# Gapless film dynamics from three readings

## Problem

A quench-condensed In–Mn film is treated as a dirty superconductor in which the Mn moments act through one pair-breaking energy $\alpha$. The concentration is near critical, so $k_BT_c\ll\alpha$. The readings below are made for this exercise and rounded as data are. Errors are independent standard deviations.

| Reading | Value | Error |
|---|---:|---:|
| Bath temperature $T$ | 0.100 K | 1 mK |
| Transition temperature $T_c$ | 0.200 K | 2 mK |
| Thickness $d$ | 10.0 nm | 0.3 nm |
| Perpendicular upper critical field $B$ at $T$ | 20.3 mT | 0.2 mT |
| Parallel sheet resistance $R$ at $T$ | 199 Ω | 2 Ω |
| Parallel sheet reactance $X$ at $T$ | 28.5 Ω | 0.3 Ω |

$R$ and $X$ are read at $f=$ 1 GHz with a weak uniform field.

A ring of the same film sits in a weak constant flux with zero phase winding. Its geometric inductance is small against its kinetic inductance, so the vector potential $A$ stays fixed. A short pulse suppresses the order parameter. After it, the electrons are at $T$ and the ring current $I(t)$ recovers uniformly. Let $y=I(t)/I(\infty)$, with error 0.005 on each value:

| $t$ (ps) | $y$ |
|---:|---:|
| 0 | 0.302 |
| 70 | 0.415 |
| 140 | 0.549 |
| 210 | 0.667 |
| 280 | 0.774 |

**Find** the coherence length $\xi$, diffusion constant $D$, penetration depth $\lambda$, ratio of times $u$, electric-field penetration length $l_E$, and $\alpha$, with errors.

## Model

SI units. The pair charge is written $2e$ with $e>0$; reversing its sign leaves the results below unchanged. Let $\eta=\Delta/\Delta_0$, where $\Delta_0$ is the uniform equilibrium value at $T$. The Gor'kov–Eliashberg equations are

$$\frac1D\left(\partial_t+\frac{2ie\varphi}{\hbar}\right)\eta=\frac{(1-|\eta|^2)\eta}{\xi^2}+\left(\nabla-\frac{2ieA}{\hbar}\right)^2\eta,$$

$$j=\sigma E+\frac{\hbar}{2e\mu_0\lambda^2}\,\mathrm{Im}\left[\eta^*\left(\nabla-\frac{2ieA}{\hbar}\right)\eta\right],\qquad E=-\nabla\varphi-\partial_tA.$$

Here $\varphi$ is the electrochemical potential of the normal electrons divided by their charge, and $\nabla\cdot j=0$.

Premises: $k_BT\ll\alpha$, $|\Delta|\ll\alpha$, variation slow on the scales $\hbar/\alpha$ and $\sqrt{\hbar D/\alpha}$, normal electrons at the bath temperature.

Two times occur:

$$\tau=\xi^2/D,\qquad \tau_j=\mu_0\sigma\lambda^2,\qquad u=\tau/\tau_j.$$

## Why the theory gives $u=12$

**Static part.** The convention for $\alpha$ is fixed by the uniform Usadel equation at $\varepsilon_n=(2n+1)\pi k_BT$, $n\ge0$:

$$\Delta\cos\theta_n=\varepsilon_n\sin\theta_n+\alpha\sin\theta_n\cos\theta_n.$$

Expansion in $\Delta$ gives

$$\sin\theta_n=\frac{\Delta}{\varepsilon_n+\alpha}-\frac{\varepsilon_n\Delta^3}{2(\varepsilon_n+\alpha)^4}+\dots$$

Insert this in the gap equation, with $T_{c0}$ the transition temperature at $\alpha=0$:

$$\Delta\ln\frac{T}{T_{c0}}=2\pi k_BT\sum_{n\ge0}\left(\sin\theta_n-\frac{\Delta}{\varepsilon_n}\right).$$

With $\rho=\alpha/(2\pi k_BT)$ and the digamma function $\Psi$,

$$\ln\frac{T}{T_{c0}}+\Psi\left(\tfrac12+\rho\right)-\Psi\left(\tfrac12\right)=-\beta\Delta^2.$$

For $k_BT\ll\alpha$ the sum for $\beta$ becomes an integral:

$$\beta=\int_0^\infty\frac{\varepsilon\,d\varepsilon}{2(\varepsilon+\alpha)^4}=\frac1{12\alpha^2}.$$

In the same limit $\Psi(\frac12+\rho)=\ln\rho+1/(24\rho^2)+\dots$. Subtract the condition at $T_c$, where $\Delta=0$:

$$\frac{\pi^2k_B^2(T_c^2-T^2)}{6\alpha^2}=\frac{\Delta_0^2}{12\alpha^2}
\quad\Rightarrow\quad \Delta_0^2=2\pi^2k_B^2(T_c^2-T^2).$$

**Slow variation.** In the linear term, $\alpha$ is replaced by $\alpha+\frac{\hbar}{2}(\partial_t-D\nabla^2)$, with gauge-covariant derivatives. Since $d\ln\alpha/d\alpha=1/\alpha$,

$$\frac{\hbar}{2\alpha}(\partial_t-D\nabla^2)\Delta=\frac{\Delta_0^2-|\Delta|^2}{12\alpha^2}\Delta
\quad\Rightarrow\quad \tau=\frac{\xi^2}{D}=\frac{6\hbar\alpha}{\Delta_0^2}.$$

**Supercurrent.** The dirty-limit Usadel current gives

$$\frac1{\mu_0\lambda^2}=\frac{2\sigma}{\hbar}\,2\pi k_BT\sum_{n\ge0}\sin^2\theta_n\to\frac{2\sigma}{\hbar}\int_0^\infty\frac{\Delta_0^2\,d\varepsilon}{(\varepsilon+\alpha)^2}=\frac{2\sigma\Delta_0^2}{\hbar\alpha}.$$

Hence $\tau_j=\hbar\alpha/(2\Delta_0^2)$ and $u=12$.

## Inversion

**1. Recovery gives $\tau$.** In the ring, $\eta$ is real and uniform and $\varphi=0$. The flux is weak in the sense $(2eA\xi/\hbar)^2\ll1$. The current is proportional to $\eta^2$, so $y=\eta^2$ and

$$\tau\dot y=2y(1-y)\quad\Rightarrow\quad z\equiv\ln\frac{y}{1-y}=z(0)+\frac{2t}{\tau}.$$

The nonlinear term is kept, so the suppression need not be weak. For five equally spaced times with step $h$, the unweighted least-squares slope is

$$b=\frac{2(z_4-z_0)+z_3-z_1}{10h},\qquad \tau=\frac2b=270\ \text{ps}.$$

The fit has $\chi^2=$ 1.1 for three degrees of freedom.

Time $t$ is varied at the fixed bath temperature $T=$ 0.100 K, and the plot shows $z$ from the five ring readings with the least-squares line of slope $2/\tau$, where $\tau=$ 270 ps. The points lie close to the line throughout the recorded recovery, from $y=$ 0.302 to $y=$ 0.774, as the nonlinear equation requires.

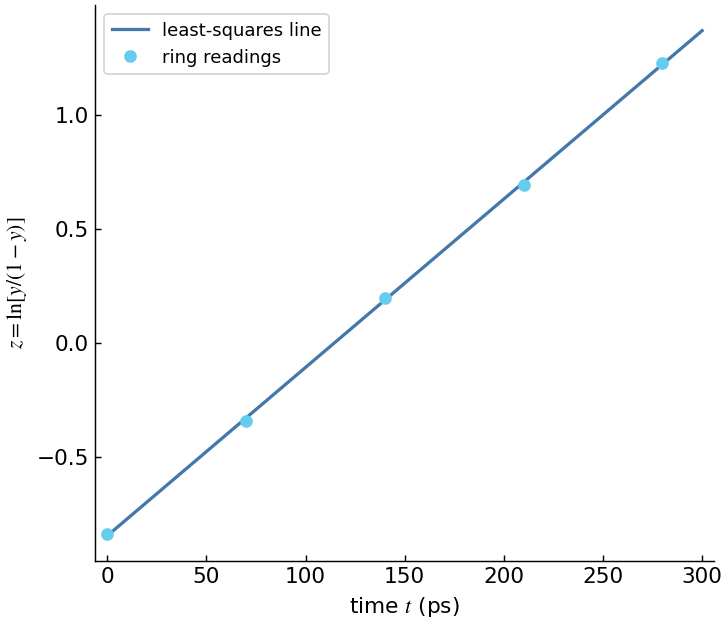

**2. Admittance gives $\tau_j$.** With time factor $e^{i\omega t}$, $A=iE/\omega$. At $|\eta|=1$ the sheet admittance is

$$Y=\sigma d-\frac{id}{\omega\mu_0\lambda^2}=\frac1R-\frac iX.$$

Therefore

$$\tau_j=\frac{X}{\omega R}=22.8\ \text{ps},\qquad \lambda=\sqrt{\frac{Xd}{\mu_0\omega}}=6.01\ \text{μm}.$$

The thickness cancels in $\tau_j$.

**3. Critical field gives $\xi$.** At the upper critical field the linearised equation has a stationary solution. The lowest eigenvalue of $-(\nabla-2ieA/\hbar)^2$ in a perpendicular field is $2eB/\hbar$. Setting it equal to $\xi^{-2}$ gives

$$\xi=\sqrt{\frac{\hbar}{2eB}}=127\ \text{nm},\qquad D=\frac{\xi^2}{\tau}=0.599\ \text{cm}^2/\text{s}.$$

**4. Ratio of times.** The readings give $u=\tau/\tau_j=$ 11.9, without use of the theoretical value.

**5. Field penetration.** Take a stationary state with static $A$, $|\eta|=1$ and phase $\chi$ constant in time. Multiply the first model equation by $\eta^*$ and take the imaginary part:

$$\frac{2e\varphi}{\hbar D}=\nabla\cdot\left(\nabla\chi-\frac{2eA}{\hbar}\right)
\quad\Rightarrow\quad \nabla\cdot j_s=\frac{\varphi}{\mu_0\lambda^2D}.$$

The normal current has divergence $-\sigma\nabla^2\varphi$. Conservation of the total current gives

$$\nabla^2\varphi=\frac{\varphi}{l_E^2},\qquad l_E=\sqrt{D\tau_j}=\frac{\xi}{\sqrt u}=37.0\ \text{nm}.$$

## Errors

Write $r_q=\delta q/q$ and work to first order.

**Slope.** From $dz/dy=1/[y(1-y)]$, each point has $\delta z_k=\delta y/[y_k(1-y_k)]$. The slope is linear in the $z_k$, so

$$\delta b=\frac{\sqrt{4(\delta z_0^2+\delta z_4^2)+\delta z_1^2+\delta z_3^2}}{10h},\qquad r_\tau=r_b=1.6\,\%.$$

**Products and powers.** Logarithmic differentiation gives

$$r_{\tau_j}^2=r_R^2+r_X^2,\qquad r_u^2=r_\tau^2+r_{\tau_j}^2,$$

$$r_\xi=\tfrac12r_B,\qquad r_D^2=r_B^2+r_\tau^2,$$

$$r_\lambda^2=\tfrac14(r_X^2+r_d^2),\qquad r_{l_E}^2=\tfrac14(r_B^2+r_\tau^2+r_{\tau_j}^2).$$

Thus $u=$ 11.9 ± 0.25. The value 12 lies within one standard deviation.

**Imposing $u=12$.** There are now two estimates of the same time: $\tau_j$ and $\tau/12$. Minimising the sum of squared logarithmic deviations, each divided by its variance, gives

$$\ln\bar\tau_j=(1-w)\ln\tau_j+w\ln\frac{\tau}{12},\qquad w=\frac{r_{\tau_j}^2}{r_{\tau_j}^2+r_\tau^2},$$

$$r_{\bar\tau_j}^{-2}=r_{\tau_j}^{-2}+r_\tau^{-2}.$$

The result is $\bar\tau_j=$ 22.7 ps with relative error 1.1 %. The penetration length becomes $\xi/\sqrt{12}=$ 36.8 nm, with relative error $r_B/2$.

**Pair breaking.** The two temperatures give $\Delta_0=$ 0.0663 meV. Then

$$\alpha=\frac{2\Delta_0^2\bar\tau_j}{\hbar}=0.303\ \text{meV},$$

$$r_\alpha^2=r_{\bar\tau_j}^2+\left(\frac{2T_c\,\delta T_c}{T_c^2-T^2}\right)^2+\left(\frac{2T\,\delta T}{T_c^2-T^2}\right)^2.$$

The three contributions are 1.1 %, 2.7 % and 0.67 %. The error in $T_c$ is the largest: its relative value is multiplied by $2T_c^2/(T_c^2-T^2)=$ 2.67. It cancels in $\Delta_0^2/\alpha=\hbar/(2\bar\tau_j)$.

## Consistency of the premises

The inferred values give $k_BT/\alpha=$ 0.028, $\hbar\omega/\alpha=$ 0.014 and $\Delta_0/\alpha=$ 0.22.

**Gaplessness.** At zero energy the Usadel equation has the solution $\sin\theta=\Delta_0/\alpha$. The density of states relative to the normal metal is $\cos\theta=\sqrt{1-\Delta_0^2/\alpha^2}=$ 0.976. It is nonzero, so the spectrum has no gap.

**Finite temperature.** Keep the sums over $\varepsilon_n$, still to lowest order in $\Delta_0/\alpha$. With derivatives of $\Psi$ taken at $\frac12+\rho$,

$$u_T=\frac{12\,(\Psi')^2}{-3\Psi''-\rho\Psi'''}.$$

For $\rho\to\infty$, $\Psi'\to1/\rho$, $\Psi''\to-1/\rho^2$ and $\Psi'''\to2/\rho^3$, which returns 12. At the inferred $\alpha$, $u_T=$ 11.8. The shift from 12 is smaller than the error of the measured $u$, so these readings do not resolve it.

## Result

| Quantity | Value | Error |
|---|---:|---:|
| $\xi$ | 127 nm | 0.63 nm |
| $D$ | 0.599 cm²/s | 0.011 cm²/s |
| $\lambda$ | 6.01 μm | 0.096 μm |
| $u$ | 11.9 | 0.25 |
| $l_E$, without imposing $u$ | 37.0 nm | 0.43 nm |
| $\alpha$, with $u=12$ | 0.303 meV | 0.0089 meV |